# Fin height and break-even height from gate capacitances

## Problem

Silicon-on-insulator (SOI) fins under a thick hard mask are to be compared with stacks of gate-wrapped sheets. The measure of comparison is the effective width per footprint, $w$. It is the gated perimeter $W_\mathrm{eff}$ of the channels per unit layout width, both taken in the plane perpendicular to the current. The model has five premises.

1. The fins are rectangles of silicon height $H$ and width $W_f$, repeated at pitch $p_f$. The gate covers both sidewalls over their full height. The base rests on the buried oxide and is not gated. The top face counts with a weight $\eta$: a tri-gate fin has $\eta=1$, and a fin whose hard mask keeps the top from conducting has $\eta=0$.
2. A sheet cell of width $p_s$ contains $N$ rectangular sheets of width $W$ and thickness $T$, each gated on all four faces.
3. At the gate overdrive of the measurement, every conducting face has the same gate-to-channel capacitance per area, $c$. Corners add nothing to it.
4. The ends of the gate add a capacitance $K_j$ that depends on the structure $j$ but not on the gate length $L$.
5. The readings have independent Gaussian errors of zero mean and standard deviation $\sigma$ = 0.5 fF, rounding included. The stated lengths, widths and pitches are free of error.

Errors are propagated to first order, and every ± denotes one standard deviation.

Five structures are measured, each of layout width $b$ = 12 µm and each at three gate lengths. The fin pitch is $p_f$ = 30 nm and the sheet cell width is $p_s$ = 60 nm. The two fin arrays share $H$ and $\eta$, and the two sheet arrays share $N$ and $T$. The table lists gate-to-channel capacitances in fF. These readings are made for the exercise and describe a model system.

| $j$ | Structure | $L$ = 100 nm | $L$ = 200 nm | $L$ = 300 nm |
|---|---|---|---|---|
| 0 | planar reference | 42.3 | 77.6 | 114.1 |
| 1 | fins, $W_f=W_1$ = 6 nm | 147.8 | 275.7 | 402.4 |
| 2 | fins, $W_f=W_2$ = 12 nm | 149.4 | 277.3 | 404.4 |
| A | sheets, $W=W_A$ = 15 nm | 95.0 | 169.9 | 245.9 |
| B | sheets, $W=W_B$ = 30 nm | 156.4 | 286.7 | 416.1 |

**(a)** Derive $w$ for fins and for sheets, and the fin height $H^*$ at which the two are equal.

**(b)** Extract $c$ and the four values of $w$, and derive a rule for the error of any quantity computed from them.

**(c)** Test whether the fin tops conduct, and find $H$.

**(d)** Find $N$ and $T$, and check the fit.

**(e)** Find $H^*$ for both sheet arrays and decide whether the fins reach it.

**(f)** Repeat the decision for array B if the sheets may have a different capacitance per area.

## Solution

### (a) Width per footprint

A layout width $b$ holds $b/p_f$ fins or $b/p_s$ sheet cells. A fin contributes two sidewalls and its weighted top, $2H+\eta W_f$. A cell contributes $N$ perimeters of length $2(W+T)$. Multiplying by the number of fins or cells and dividing by $b$ gives

$$w_f=\frac{2H+\eta W_f}{p_f},\qquad w_s=\frac{2N(W+T)}{p_s}.\tag{1}$$

The planar reference has $w_0=1$. A tri-gate array has $w_f=(2H+W_f)/p_f$. The masked array has $w_f=2H/p_f$, which at fixed pitch does not depend on the fin width.

Setting $w_f=w_s$ and solving for the height gives the break-even value

$$H^*=N(W+T)\,\frac{p_f}{p_s}-\frac{\eta W_f}{2}.\tag{2}$$

Since $w_f-w_s=2(H-H^*)/p_f$, the fins offer more width per footprint than the sheets when $H>H^*$. Masking the top changes $\eta$ from 1 to 0 and so raises the break-even height by $W_f/2$.

### (b) Slopes and their errors

The gated area of structure $j$ is $b\,w_jL$. By premises 3 and 4,

$$C_j(L)=s_jL+K_j,\qquad s_j=c\,b\,w_j.\tag{3}$$

The slope $s_j$ is free of the end capacitance, and a ratio of slopes is also free of $c$:

$$c=\frac{s_0}{b},\qquad w_j=\frac{s_j}{s_0}.$$

Call the three readings of one structure $C^{(1)}$, $C^{(2)}$, $C^{(3)}$. Measured from the middle length, the gate lengths are $x_i=-\Delta L,\,0,\,\Delta L$, with $\Delta L$ = 100 nm. The least-squares line passes through the mean reading at $x=0$ and has the slope $\sum_i x_iC^{(i)}/\sum_i x_i^2$. Hence

$$s=\frac{C^{(3)}-C^{(1)}}{2\Delta L},\qquad \sigma_s=\frac{\sigma}{\sqrt2\,\Delta L}.\tag{4}$$

All five slopes have the same error, $\sigma_s$ = 3.5 fF/µm. They are independent because they come from different readings.

The residuals of each line are $(D/6)(1,-2,1)$, where $D=C^{(1)}-2C^{(2)}+C^{(3)}$, and their squares sum to $D^2/6$.

| $j$ | $s_j$ (fF/µm) | $D_j$ (fF) | $w_j$ |
|---|---|---|---|
| 0 | 359.0 | 1.2 | 1 |
| 1 | 1273.0 | -1.2 | 3.546 |
| 2 | 1275.0 | -0.8 | 3.552 |
| A | 754.5 | 1.1 | 2.102 |
| B | 1298.5 | -0.9 | 3.617 |

The five lines together give $\chi^2_\mathrm{lin}=\sum_jD_j^2/(6\sigma^2)$ = 3.69 with 5 degrees of freedom. A $\chi^2$ variable with $\nu$ degrees of freedom has mean $\nu$ and standard deviation $\sqrt{2\nu}$. The value found lies within one standard deviation of the mean, so the readings are consistent with the linear law (3).

The reference gives $c$ = 29.92 ± 0.29 fF/µm². Its relative error is

$$\varepsilon=\frac{\sigma_s}{s_0},$$

which amounts to 0.98 %.

**Error rule.** Errors $\delta s_j$ in the slopes change the ratios by

$$\delta w_j=\frac{\delta s_j-w_j\,\delta s_0}{s_0}.$$

The term in $\delta s_0$ is common to all four ratios and correlates them. For a quantity $Q$ computed from the $w_j$, put $a_j=\partial Q/\partial w_j$, with $j$ running over 1, 2, A and B. Then

$$\delta Q=\frac{1}{s_0}\Big(\sum_j a_j\,\delta s_j-\delta s_0\sum_j a_jw_j\Big).$$

The five slope errors are independent, so their variances add:

$$\sigma_Q^2=\varepsilon^2\Big[\sum_j a_j^2+\Big(\sum_j a_jw_j\Big)^2\Big].\tag{5}$$

The first term comes from the arrays and the second from the reference. If $Q$ is a linear combination $\sum_j a_jw_j$ with constant coefficients, the second term in the bracket equals $Q^2$.

### (c) The fins

One fin array fixes the sum $2H+\eta W_f$ and cannot separate its two terms. Two widths at the same pitch give two equations of the form (1), with the solution

$$\eta=\frac{p_f\,(w_2-w_1)}{W_2-W_1},\qquad H=\frac{p_f\,(W_2w_1-W_1w_2)}{2\,(W_2-W_1)}.$$

Both are linear combinations of $w_1$ and $w_2$, so (5) gives

$$\sigma_\eta=\varepsilon\sqrt{\frac{2p_f^2}{(W_2-W_1)^2}+\eta^2},\qquad \sigma_H=\varepsilon\sqrt{\frac{p_f^2\,(W_1^2+W_2^2)}{4\,(W_2-W_1)^2}+H^2}.$$

The results are $\eta$ = 0.03 ± 0.07 and $H$ = 53.11 ± 0.62 nm. The weight lies within one standard deviation of 0 and more than ten standard deviations below 1. The data thus agree with conduction on the sidewalls alone and reject the tri-gate value.

From here on $\eta=0$ is imposed. The two arrays then measure the same slope with equal errors, and its least-squares estimate is their mean. With $H=p_fw_f/2$,

$$H=\frac{p_f\,(w_1+w_2)}{4},\qquad \sigma_H=\varepsilon\sqrt{\frac{p_f^2}{8}+H^2}.\tag{6}$$

The fin height is **$H$ = 53.23 ± 0.53 nm**. The reference contributes the fraction $H^2/(H^2+p_f^2/8)$ of the variance, which is 96 %.

### (d) The sheets

By (1), $w_s$ is a straight line in $W$ with slope $2N/p_s$, and it extrapolates to zero at $W=-T$. With $\Delta W=W_B-W_A$, the two arrays give

$$N=\frac{p_s\,(w_B-w_A)}{2\,\Delta W},\qquad T=\frac{W_Bw_A-W_Aw_B}{w_B-w_A}.\tag{7}$$

The estimate of $N$ is a linear combination, so

$$\sigma_N=\varepsilon\sqrt{\frac{p_s^2}{2\,\Delta W^2}+N^2}.$$

For the thickness the derivatives are

$$a_A=\frac{\Delta W\,w_B}{(w_B-w_A)^2},\qquad a_B=-\frac{\Delta W\,w_A}{(w_B-w_A)^2}.$$

They satisfy $a_Aw_A+a_Bw_B=0$, so the reference drops out of (5), leaving

$$\sigma_T=\varepsilon\,\frac{\Delta W\sqrt{w_A^2+w_B^2}}{(w_B-w_A)^2}.\tag{8}$$

The results are **$N$ = 3.03 ± 0.04** and **$T$ = 5.80 ± 0.27 nm**. The integer 3 lies within one standard deviation of the estimate, while 2 and 4 lie more than twenty away. The stack therefore has three sheets. In the check below and in part (e), $N$ keeps its unrounded value, so that the pair $N$, $T$ reproduces $w_A$ and $w_B$.

**Check of the fit.** With $\eta=0$, nine parameters describe the fifteen readings: $c$, $H$, $N$, $T$ and five end capacitances. Imposing a common fin slope moves each of the two slopes by half their difference, which raises $\chi^2$ to

$$\chi^2=\chi^2_\mathrm{lin}+\frac{(s_2-s_1)^2}{2\sigma_s^2}.$$

Its value is 3.85 for 6 degrees of freedom, again within one standard deviation of the mean.

### (e) Break-even height

With $\eta=0$, equations (1) and (2) combine to

$$H^*=\frac{p_f\,w_s}{2},\qquad \sigma_{H^*}=\varepsilon\sqrt{\frac{p_f^2}{4}+H^{*2}}.\tag{9}$$

The break-even height thus follows from the measured $w_s$ without separating $N$ from $T$.

For array A, **$H^*$ = 31.53 ± 0.34 nm**. The fins are taller than this, and their width per footprint is 1.69 times that of these sheets.

For array B, **$H^*$ = 54.25 ± 0.55 nm**. The decision rests on the margin

$$M=H^*-H=\frac{p_f}{4}\,(2w_B-w_1-w_2).$$

Its coefficients are $p_f/2$, $-p_f/4$ and $-p_f/4$, whose squares sum to $3p_f^2/8$. Rule (5) gives

$$\sigma_M=\varepsilon\sqrt{\frac{3p_f^2}{8}+M^2}.\tag{10}$$

The margin is **$M$ = 1.02 ± 0.18 nm**, which is 5.6 standard deviations above zero. Under premises 1 to 5 the masked fins fall short of array B.

Adding the errors (6) and (9) in quadrature would give 0.77 nm and a margin of 1.3 standard deviations. That sum omits a covariance. Both heights are proportional to $1/s_0$ and share no other slope, so

$$\operatorname{Cov}(H,H^*)=\varepsilon^2HH^*,$$

and their correlation coefficient is 0.945. Subtracting twice this covariance from $\sigma_H^2+\sigma_{H^*}^2$ turns $H^2+H^{*2}$ into $(H^*-H)^2$ and restores (10). An error in the reference rescales both heights by the same factor and cannot change the sign of their difference.

If the top of the fins of width $W_1$ were gated, equation (2) with $\eta=1$ would lower the break-even height against array B to 51.25 nm. The margin would become $M-W_1/2$ = -1.98 nm, with the same error $\sigma_M$. Tri-gate fins of the same height and pitch would therefore exceed array B.

The break-even condition $w_f=w_s$ appears as a crossing when $w_f$ from (1) is plotted against the fin height, at $p_f$ = 30 nm and $W_f=W_1$ = 6 nm, together with the measured levels $w_A$ and $w_B$. The line of the masked fins crosses $w_A$ at 31.53 nm, far below the measured height of 53.23 nm, but reaches $w_B$ only at 54.25 nm, just above it. Gating the top raises the line by $W_1/p_f$ and moves the crossing with $w_B$ to 51.25 nm, on the other side of the measured height.

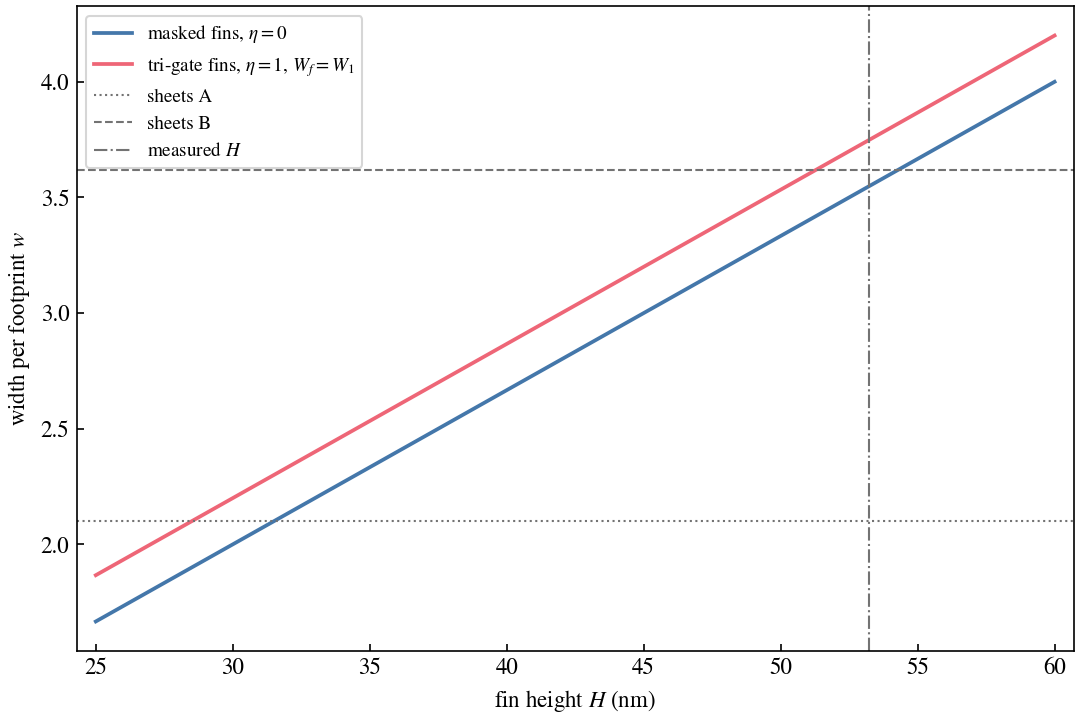

### (f) Dependence on the common capacitance per area

Let the sheets have the capacitance per area $\kappa c$, while the fins and the reference keep $c$. The measured ratios $w_A$ and $w_B$ are then $\kappa$ times the geometric ones. In (7) the factor cancels from $T$ and multiplies the estimate of $N$. The break-even height becomes $H^*/\kappa$, with $H^*$ from (9), and the margin against array B vanishes at $\kappa=H^*/H$ = 1.019.

The readings fix the product $\kappa N$ and cannot separate its factors. Take the count of three sheets as known. Dividing the estimate of part (d) by 3 then gives $\kappa$ = 1.010 ± 0.014. This interval contains both 1 and the value at which the margin vanishes.

The margin now follows from (2) with the integer count and the inferred thickness:

$$M'=3\,(W_B+T)\,\frac{p_f}{p_s}-H.$$

The thickness depends on $s_A$ and $s_B$, and the fin height on $s_0$, $s_1$ and $s_2$. Their errors are therefore independent, and

$$\sigma_{M'}^2=\Big(\frac{3p_f}{p_s}\Big)^2\sigma_T^2+\sigma_H^2.$$

The result is **$M'$ = 0.48 ± 0.67 nm**, within one standard deviation of zero. With a common capacitance per area, the data place the masked fins below the break-even height of array B. With $\kappa$ left free, the same data do not decide which of the two has the larger width per footprint.